Question

Where do the drift and the local energy in importance-sampled diffusion Monte Carlo come from?

I want the ground state of two electrons bound to a donor in a model semiconductor. Read as diffusion with branching, the imaginary-time Schrödinger equation removes walkers at the rate V − E_T, which diverges at every Coulomb singularity. How does multiplying by a guide function ψ_T replace V with the local energy and add a drift? Can I get this both from the differential equation and from the random paths, and what does the walker density converge to?

Answer

Conventions and result

Let R collect the 3N coordinates of N particles of equal mass m, and let ∇ act on all of them. Write H = −D∇² + V(R), with D = ħ²/(2m) and V real. The imaginary time τ = it/ħ has the dimension of inverse energy, and the trial energy E_T is a constant. The starting point is

∂ψ/∂τ = −(H − E_T)ψ.   (1)

The guide ψ_T is positive, normalized and independent of τ, and it also serves as the initial state. Define U = ln ψ_T, the drift velocity v = 2D∇U and the local energy E_L = (Hψ_T)/ψ_T. Since ∇²e^U = (∇²U + |∇U|²)e^U,

E_L = V − D(∇²U + |∇U|²).   (2)

The result to be derived is that f = ψ_Tψ obeys

∂f/∂τ = D∇²f − ∇·(v f) − (E_L − E_T)f.   (3)

The three terms on the right are diffusion, drift and branching.

Route 1: change the dependent variable

Multiply (1) by ψ_T and take ψ_T inside the time derivative:

∂f/∂τ = Dψ_T∇²ψ − (V − E_T)f.   (4)

To eliminate ψ, write ψ = e^(−U)f and differentiate twice:

∇ψ = e^(−U)(∇f − f∇U),

ψ_T∇²ψ = ∇²f − 2∇U·∇f − f∇²U + f|∇U|².

The term with one derivative of f becomes a divergence through ∇U·∇f = ∇·(f∇U) − f∇²U. Hence

ψ_T∇²ψ = ∇²f − 2∇·(f∇U) + (∇²U + |∇U|²)f.

Inserting this in (4) gives

∂f/∂τ = D∇²f − ∇·(2D f∇U) − [V − D(∇²U + |∇U|²) − E_T]f.

By (2) the square bracket is E_L − E_T, which proves (3).

The first two terms of (3) equal −∇·J, with the current J = v f − D∇f. This current vanishes for f = ψ_T², so drift and diffusion by themselves leave ψ_T² unchanged. If no flux escapes to infinity, the total population changes through branching alone:

d/dτ ∫f dR = −∫(E_L − E_T)f dR.   (5)

Route 2: reweight the random paths

Let R(s) be a free Brownian path, dR = √(2D) dB, where B is a standard Wiener process in 3N dimensions. All time integrals below run from 0 to τ. The Feynman–Kac formula says that ψ(R,τ) is the density of end points of such paths, started with density ψ(R,0) and weighted by exp[−∫(V − E_T) ds].

Take a smooth test function g that vanishes outside a bounded region, and integrate gψ_T against ψ. Draw the starting points from the probability density f(R,0) = ψ_T², and compensate by dividing each weight by ψ_T(R(0)). With ⟨…⟩₀ the average over these free paths,

∫g f dR = ⟨g(R(τ)) exp[U(R(τ)) − U(R(0)) − ∫(V − E_T) ds]⟩₀.   (6)

Each coordinate gains the variance 2D ds in a time ds, so Itô's formula gives

U(R(τ)) − U(R(0)) = ∫∇U·dR + D∫∇²U ds,

where ∇U is evaluated at the start of each step. Add and subtract D∫|∇U|² ds in the exponent of (6). The exponential then splits into a product M w, with

M = exp[∫∇U·dR − D∫|∇U|² ds],

w = exp[−∫(V − D∇²U − D|∇U|² − E_T) ds] = exp[−∫(E_L − E_T) ds].

The factor M can be absorbed in the probability of the path. A free step X of duration δ has a density proportional to exp[−|X|²/(4Dδ)]. Multiply it by that step's share of M and complete the square:

exp[−|X|²/(4Dδ) + ∇U·X − Dδ|∇U|²] = exp[−|X − 2Dδ∇U|²/(4Dδ)].

This Gaussian has the same width and normalization as before, but its mean is vδ. Girsanov's theorem carries the statement over to continuous paths if Novikov's condition, ⟨exp(D∫|∇U|² ds)⟩₀ < ∞, holds. Averaging over free paths with the factor M is then the same as averaging, written ⟨…⟩, over the drifting paths

dR = v ds + √(2D) dB.

Equation (6) becomes

∫g f dR = ⟨g(R(τ)) w⟩.   (7)

Thus f is the density of drifting walkers that carry the weights w. Replacing a walker by a random number of unit-weight copies, with mean number w, leaves (7) unchanged; this is branching.

To obtain the equation for f, apply Itô's formula to the product g w, using dw = −(E_L − E_T)w ds:

d(g w) = w[D∇²g + v·∇g − (E_L − E_T)g] ds + √(2D) w∇g·dB.

If E_L is bounded below, w is bounded over any finite time, and the last term has zero mean. Averaging and using (7) gives

d/dτ ∫g f dR = ∫f [D∇²g + v·∇g − (E_L − E_T)g] dR.

Integrate the first term by parts twice and the second once. There are no boundary terms, because g vanishes outside a bounded region:

∫g ∂f/∂τ dR = ∫g [D∇²f − ∇·(v f) − (E_L − E_T)f] dR.

Since g is arbitrary, (3) follows again.

What each route assumes

Both use a constant D, a potential that acts by multiplication and a guide that does not depend on τ.

Route 1 is local. It needs ψ to be differentiable once in τ and twice in R, and ψ_T to be twice differentiable and nonzero, at the point considered. Reversing the sign of ψ_T reverses f and changes neither v nor E_L if U is read as ln|ψ_T|. Equation (3) therefore also holds between the nodes of a guide that changes sign. A boundary condition first enters in (5). The route does not establish that f is a density of walkers.

Route 2 is global. It needs a potential for which the Feynman–Kac formula holds, such as a bounded function plus Coulomb terms. It needs a positive guide that is twice continuously differentiable along the paths. It also uses Novikov's condition, for which a bounded drift suffices, and a lower bound on E_L. In return it constructs the random process and proves f ≥ 0, because w is positive. It yields (3) in the sense of distributions, without assuming that f is differentiable.

The long-time limit

Assume in addition that H is self-adjoint and that Hψ_T is square-integrable. Let the lowest level E₀ be nondegenerate, with a positive normalized eigenfunction φ₀, and let a gap Δ separate it from the rest of the spectrum. The overlap c₀ = ∫φ₀ψ_T dR is then positive.

By the spectral theorem, the part of ψ orthogonal to φ₀ has a norm of at most exp[−(E₀ + Δ − E_T)τ]. Multiplying ψ by ψ_T and using the Cauchy–Schwarz inequality gives

f = exp[−(E₀ − E_T)τ] (c₀ψ_Tφ₀ + η),   ∫|η| dR ≤ exp(−Δτ).

The shape of f tends to ψ_Tφ₀ for any E_T. The population grows for E_T > E₀, decays for E_T < E₀ and tends to a nonzero constant for E_T = E₀. Letting H act on φ₀ instead of ψ_T shows that the mean local energy of the walkers tends to

∫φ₀Hψ_T dR / ∫φ₀ψ_T dR = E₀.   (8)

The branching term vanishes everywhere if ψ_T = φ₀ and E_T = E₀. Conversely, if it vanishes everywhere, then Hψ_T = E_Tψ_T. An eigenfunction with c₀ > 0 must be φ₀ itself, so E_T = E₀.

Your donor

Take a model with one isotropic band, an assumed mass m = 0.2 mₑ and an assumed relative permittivity ε = 12. Measure lengths in a* = 4πε₀εħ²/(me²) = 3.18 nm and energies in E* = ħ²/(ma*²) = 37.8 meV, so that D = 1/2. Normalization constants drop out of v and E_L and are omitted below.

With one electron, V = −1/r, φ₀ = e^(−r) and E₀ = −1/2. The guide e^(−ζr), with ζ > 0, gives an inward drift of speed ζ and E_L = −ζ²/2 + (ζ − 1)/r. For f = ψ_Tφ₀ = e^(−(1+ζ)r), the three terms of (3), each divided by f, are

diffusion: (1 + ζ)²/2 − (1 + ζ)/r,
drift: −ζ(1 + ζ) + 2ζ/r,
branching: ζ²/2 + E_T − (ζ − 1)/r.

Their sum is E_T + 1/2, so f is stationary at E_T = E₀ for every ζ. At ζ = 1 the branching term then vanishes by itself.

With two electrons at distances r₁ and r₂ from the donor and r₁₂ from each other, V = −1/r₁ − 1/r₂ + 1/r₁₂. Choose

U = −r₁ − r₂ + r₁₂/2.

This guide is symmetric, as a spin singlet requires, and it is normalizable because r₁₂ ≤ r₁ + r₂. Let θ₁ and θ₂ be the angles at the two electrons in the triangle they form with the donor. Differentiation gives

∇²U = −2/r₁ − 2/r₂ + 2/r₁₂,   |∇U|² = 5/2 − cos θ₁ − cos θ₂.

In (2) all three Coulomb terms cancel:

E_L = −5/4 + (cos θ₁ + cos θ₂)/2.

Since θ₁ + θ₂ ≤ π, the sum of the cosines lies between 0 and 2. The drift is therefore bounded, and the model's E_L lies between −5/4 and −1/4, that is, between −47.2 and −9.45 meV. The guide has cusps where one of the three distances vanishes, but a three-dimensional Brownian path misses a given point with probability one. Route 2 thus applies, and route 1 holds away from the cusps.

The potential V dips sharply as electron 1 passes the donor and peaks as it passes electron 2, while E_L stays between its two bounds. Here the donor is at the origin, electron 2 is held on the x axis at 2a* = 6.35 nm, and electron 1 moves parallel to that axis at a distance a*/4 = 0.794 nm from it. A closer pass would make the dip and the peak of V grow without limit, but the bounds on E_L would remain the same.

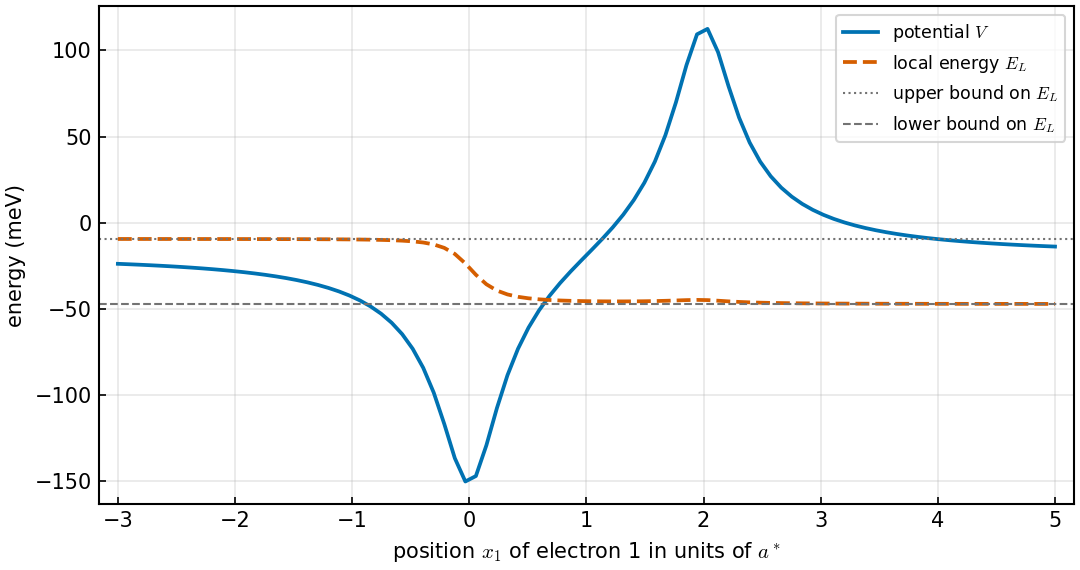

For these Coulomb terms H is self-adjoint by Kato's theorem. By the Hunziker–van Winter–Zhislin theorem its continuum starts at −1/2, the energy of the neutral donor. The expectation value of H in the function exp(−r₁ − r₂/4) + exp(−r₂ − r₁/4) is −0.512, which is lower, so E₀ is an isolated level. The Perron–Frobenius theorem makes it nondegenerate, with a positive φ₀. The normalized walker density therefore converges to a multiple of ψ_Tφ₀.

By (8), E₀ lies within the range of E_L, so the choice E_T = E₀ gives |E_L − E_T| ≤ 1. Over a time δ = 0.01 in units of 1/E*, a walker's weight then changes by a factor between 0.990 and 1.010, however close the electrons come to the donor or to each other.